Student: You write the stress in a cubic silicide film as σ = Y e, where e is an equal stretch along every direction of the film plane. Then you give two values of Y for one and the same crystal:

    Y(001) = C11 + C12 − 2 C12²/C11
    Y(111) = 6 C44 (C11 + 2 C12)/(C11 + 2 C12 + 4 C44)

The first has no C44 in it and the second does. Why should one crystal have two moduli?

Lecturer: Because the film can change its thickness, and the thickness runs along a different crystal direction in the two cases. The crystal's response to that change decides how much stress is left in the plane. To prove it I need four premises.

    1. The film is a homogeneous cubic single crystal, and its strains are small enough for linear elasticity.
    2. Every direction in the film plane is stretched by the same e, at every depth. The strain is measured from the film's own stress-free lattice.
    3. The top surface carries no force, and there are no body forces.
    4. We look at a region in which the stress does not vary along the plane.

Tension counts as positive. The axes 1, 2, 3 are the cube axes of the film, and εij are tensor components, so the change of angle between axes 2 and 3 is 2 ε23. Hooke's law for a cubic crystal then reads

    σ11 = C11 ε11 + C12 (ε22 + ε33)
    σ23 = 2 C44 ε23

and the other components follow by permuting the axes.

Student: Are the three constants free to take any value? You will divide by combinations of them sooner or later.

Lecturer: I require that every nonzero strain costs energy. The energy density is w = ½ Σ σij εij. Insert three strains of size s:

    equal stretch of all three axes:    w = (3/2)(C11 + 2 C12) s²
    +s on axis 1, −s on axis 2:         w = (C11 − C12) s²
    ε23 = ε32 = s:                      w = 2 C44 s²

So C11 + 2 C12, C11 − C12 and C44 are all positive. I write H = C11 + 2 C12, which is three times the bulk modulus. Also C11 = [H + 2 (C11 − C12)]/3, so C11 is positive too.

Student: Your third premise speaks about the surface. The stress you want is inside the film.

Lecturer: Equilibrium connects them. Let n be the unit vector normal to the film and z the height along n. The force per area on a plane parallel to the surface is the vector σn. Without body forces, the divergence of the stress vanishes. By premise 4 the derivatives along the plane vanish, which leaves d(σn)/dz = 0. So σn has the same value at every height, and at the top surface that value is zero. Hence

    σn = 0 throughout the film.

These are three equations, one for each component of the vector.

Student: And the unknown is the change in thickness. That is one unknown for three equations. You are about to assume that the film merely gets thinner. Why could it not lean over sideways as well?

Lecturer: I won't assume it away. A symmetric strain tensor has six components. Premise 2 fixes the three that lie in the plane: two stretches equal to e, and a shear of zero, since a nonzero in-plane shear would make the stretch depend on direction. Three components remain, one normal strain and two shears that tilt the normal. So the most general strain is

    ε = e I + δ nnᵀ + ½ (n tᵀ + t nᵀ),   with t·n = 0.

Here I is the unit matrix and nnᵀ is the matrix with entries ni nj. The strain along the normal is e + δ. The vector t lies in the plane and describes the leaning. That makes three unknowns, δ and two components of t, for three equations.

Student: Then show me that t is zero. On (001) I can believe it, because the cube axes line up with the film. On (111) none of them does.

Lecturer: We compute the force that each part of the strain puts on the film plane. Start with the part that has no leaning, and split it into an equal stretch of all axes and a change of shape:

    e I + δ nnᵀ = (e + δ/3) I + δ Q,   Q = nnᵀ − I/3.

Hooke's law turns I into H I, because each axis receives C11 + 2 C12. What it does to Q depends on n.

For (001), n = (0, 0, 1), and Q is diagonal with entries −1/3, −1/3, 2/3. They add to zero. For a diagonal strain with entries q1, q2, q3 that add to zero, the stress on axis 1 is

    C11 q1 + C12 (q2 + q3) = (C11 − C12) q1,

and likewise on the other axes. So Q turns into (C11 − C12) Q.

For (111), n = (1, 1, 1)/√3, and every entry of nnᵀ is 1/3. Subtracting I/3 empties the diagonal and leaves 1/3 in every off-diagonal place. Hooke's law multiplies off-diagonal entries by 2 C44. So Q turns into 2 C44 Q.

Both cases have the same form:

    stress = H (e + δ/3) I + g δ Q
    g = C11 − C12 for (001),   g = 2 C44 for (111).

This is where C44 enters one formula and not the other. Thinning a film along a cube axis changes the lengths of the cube edges and leaves their angles alone. Thinning it along a body diagonal, at fixed volume and to first order in the strain, changes the angles and leaves the lengths alone.

Student: That looks too convenient. Does every film plane give a single g?

Lecturer: No. Take n = (1, 1, 0)/√2. Then Q has diagonal entries 1/6, 1/6, −1/3 and an off-diagonal entry 1/2. Hooke's law multiplies the diagonal by C11 − C12 and the off-diagonal entry by 2 C44. Unless these two factors are equal, the result is not a multiple of Q. The two planes we are treating do have the property.

Now the force on the film plane. Since Qn = n − n/3 = (2/3) n, the part without leaning gives

    [H (e + δ/3) + (2/3) g δ] n,

which points along the normal. It has no component in the plane.

Student: So any force along the plane must come from t. How large is it?

Lecturer: For (001) the leaning strain has ε13 = t1/2 and ε23 = t2/2, and its diagonal is zero. The stresses are σ13 = C44 t1 and σ23 = C44 t2, so the force is C44 t.

For (111) it helps to write Hooke's law in one line:

    σ = C12 (tr ε) I + 2 C44 ε + A D,   A = C11 − C12 − 2 C44,

where D is the diagonal part of ε, with zeros elsewhere. On the diagonal this gives C12 tr ε + (C11 − C12) ε11, which is the first line of Hooke's law, and off the diagonal it gives 2 C44 ε23.

Put in the leaning strain S = ½ (n tᵀ + t nᵀ). Its trace is n·t = 0. Acting on n it gives Sn = t/2, because n·n = 1 and t·n = 0. Its diagonal entries are ni ti = ti/√3, and multiplying by ni = 1/√3 gives Dn = t/3. Therefore the force is

    (C44 + A/3) t = (1/3)(C11 − C12 + C44) t.

It lies in the plane, like t itself.

The condition σn = 0 requires the in-plane force to vanish. The factor in front of t is C44 on (001) and (C11 − C12 + C44)/3 on (111). Both are positive by the energy condition. So t = 0 in both cases. The film does not lean, and we have derived that instead of assuming it.

Student: Fine. One equation is left for δ.

Lecturer: The normal force must vanish:

    H (e + δ/3) + (2/3) g δ = 0.

Multiply by 3 and collect the terms in δ:

    (H + 2g) δ = −3 H e,   so   δ = −3 H e/(H + 2g).

The denominator is positive. The strain along the normal is

    e + δ = −2 e (H − g)/(H + 2g).

For the stress in the plane, take a unit vector u in the plane. Then uᵀQu = −1/3, and

    σ = H (e + δ/3) − g δ/3.

The equation for the normal force says H (e + δ/3) = −(2/3) g δ. Insert it:

    σ = −(2/3) g δ − (1/3) g δ = −g δ = 3 g H e/(H + 2g).

So both moduli are one formula:

    Y = 3 g H/(H + 2g).

Student: It doesn't look like the two you started from.

Lecturer: Insert g. For (111), g = 2 C44 gives

    Y(111) = 6 C44 (C11 + 2 C12)/(C11 + 2 C12 + 4 C44).

For (001), g = C11 − C12, and H + 2g = C11 + 2 C12 + 2 C11 − 2 C12 = 3 C11. So

    Y(001) = (C11 − C12)(C11 + 2 C12)/C11
           = (C11² + C11 C12 − 2 C12²)/C11
           = C11 + C12 − 2 C12²/C11.

Student: You computed the stress along one vector u. On (111) the plane has three-fold symmetry, not full rotational symmetry. How do you know that the stress is the same along every direction in it?

Lecturer: I left u free. The value uᵀQu = (u·n)² − 1/3 = −1/3 holds for each unit vector u in the plane. For two perpendicular in-plane vectors u and v, uᵀQv = 0 and uᵀv = 0, so there is no in-plane shear stress either. In full,

    σ = Y e (I − nnᵀ).

This matrix contains the normal and no other direction. If you turn the film's crystal axes about n by any angle and keep the same e, the stress stays the same. In particular, a (111) film whose lattice is turned by half a turn about the normal has the same modulus as one whose axes are parallel to those of the silicon.

Student: Let me object to the whole procedure. You could have skipped δ. Stretch all three axes by e and the stress is H e. Why is that not the film stress?

Lecturer: Because that strain has δ = 0, and its normal force is H e, not zero. Something would have to pull on the top surface. Energy shows the same thing. With t = 0, use Σ Iij Iij = 3, Σ Iij Qij = 0 and Σ Qij Qij = 1 − 2/3 + 1/3 = 2/3. Then

    w = (3/2) H (e + δ/3)² + (1/3) g δ².

Its derivative with respect to δ is H (e + δ/3) + (2/3) g δ, which is the normal force per area. Its second derivative is (H + 2g)/3, which is positive. So the free surface selects the thickness of least energy. At that minimum the normal stress is zero, and two equal in-plane stresses act through two equal strains:

    w = ½ (σe + σe) = Y e².

At δ = 0 the energy would be (3/2) H e². Since 3gH/(H + 2g) is smaller than 3H/2 for positive g and H, letting the thickness relax lowers the energy.

Student: I learned E/(1 − ν) for a biaxial film, with Young's modulus E and Poisson's ratio ν. Does your formula contain it?

Lecturer: Take an isotropic solid, for which C11 − C12 = 2 C44. Then both planes have the same g and the same Y. Write C12 = λ and C44 = μ. This gives H = 3λ + 2μ and g = 2μ, so

    Y = 6μ (3λ + 2μ)/(3λ + 6μ) = 2μ (3λ + 2μ)/(λ + 2μ).

With E = μ (3λ + 2μ)/(λ + μ) and ν = λ/[2(λ + μ)], we have 1 − ν = (λ + 2μ)/[2(λ + μ)]. The quotient E/(1 − ν) is the same expression.

Student: And when the solid is not isotropic, which plane is stiffer?

Lecturer: The one with the larger g. At fixed H,

    dY/dg = 3 H²/(H + 2g)²,

which is positive. So Y(111) exceeds Y(001) when 2 C44 exceeds C11 − C12, and the order is reversed when 2 C44 is the smaller of the two.

Student: Now the silicon. You treat e as given, but the substrate is elastic too. When the film pulls on it, it should yield a little, and then e is not the full lattice mismatch.

Lecturer: Then we let it yield. Let af and aSi be the stress-free lattice parameters of film and silicon, and define the misfit

    f = (aSi − af)/af.

A positive f means that the film has to be stretched. Suppose the interface is coherent, one film cell on one silicon cell, with (111) planes in contact. Let ef and es be the in-plane strains of film and silicon, each measured from its own stress-free lattice. Matching the lattices requires af (1 + ef) = aSi (1 + es), or

    ef = f + es + f es.

The last term is a product of two small quantities, and linear elasticity drops terms of that order. So ef − es = f.

For the second equation, suppose that moments at the edge keep the wafer flat, with no net force along the plane. Then es is uniform through the wafer. The silicon is cubic, its back surface is free, and its normal is [111] as well. The derivation applies to it with silicon's own constants, so its stress is Ys es. With thicknesses hf and hs, the balance of forces per unit width is

    Yf ef hf + Ys es hs = 0.

Put es = ef − f into it and solve:

    ef = f/(1 + r),   es = −r f/(1 + r),   r = Yf hf/(Ys hs).

The silicon takes the fraction r/(1 + r) of the misfit.

Student: Then give me numbers for NiSi2 on Si(111).

Lecturer: I have measured constants for the silicon but none for the silicide. A model cubic disilicide film therefore takes the place of NiSi2, and the film stress we obtain belongs to the model. Its assumed constants are C11 = 220 GPa, C12 = 130 GPa and C44 = 70 GPa, and the assumed misfit is f = 0.4 %. The film is 20 nm thick and the wafer 0.5 mm.

For silicon the compiled values are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa (Oses 2018, temperature not stated).

First the film:

    H = C11 + 2 C12 = 480 GPa
    g = 2 C44 = 140 GPa
    Yf(111) = 3gH/(H + 2g) = 265 GPa

The same formula with silicon's constants gives Ys(111) = 229 GPa. The ratio of the two stiffnesses per width is

    r = Yf hf/(Ys hs) = 4.63 × 10⁻⁵.

So the strain of the film is ef = 0.400 %, and its stress is

    σ = Yf ef = 1.06 GPa,

which is tensile. The silicon carries −0.0424 MPa, and the minus sign means compression.

Student: And the thickness?

Lecturer: The strain along the normal is −2 ef (H − g)/(H + 2g) = −0.358 %. The film gets thinner, as H is larger than g here.

Student: Suppose I had ignored the orientation and used the (001) formula for this film.

Lecturer: You would have used g = C11 − C12 = 90 GPa in place of 2 C44. That gives Yf(001) = 196 GPa and, at the same strain, a stress of 0.785 GPa. In this model 2 C44 exceeds C11 − C12, so the (001) formula underestimates the stress of the (111) film. The ratio of the correct stress to yours is Yf(111)/Yf(001) = 1.35.

The plot below shows both moduli of the film as C44 is varied, with C11 = 220 GPa and C12 = 130 GPa held fixed. Yf(001) stays constant while Yf(111) rises with C44, and the two cross at C44 = (C11 − C12)/2 = 45 GPa. The model film lies to the right of the crossing, where the (111) film is the stiffer one.

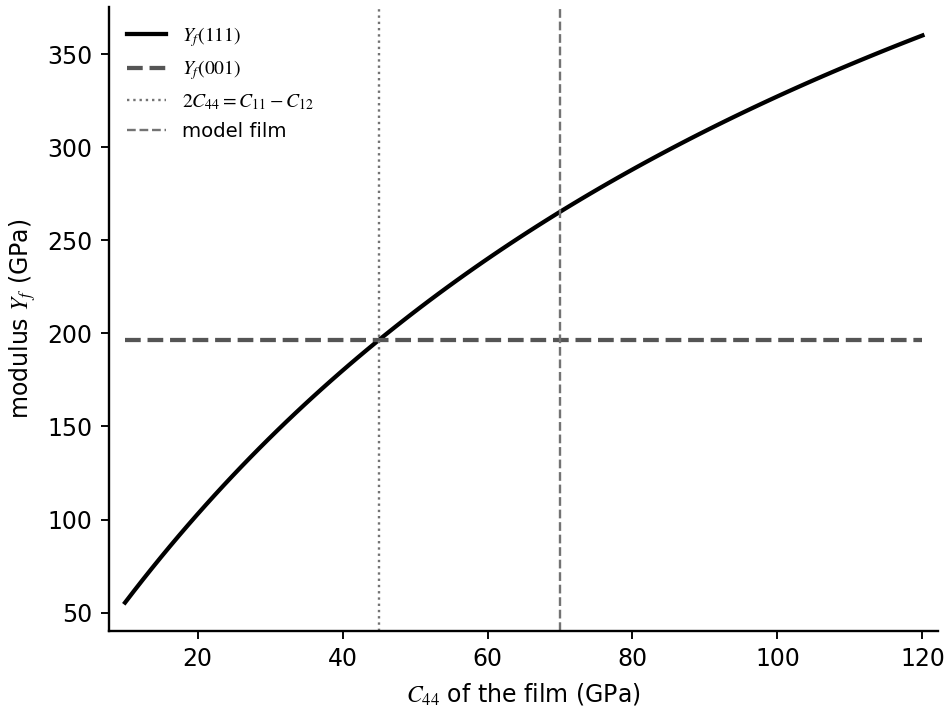

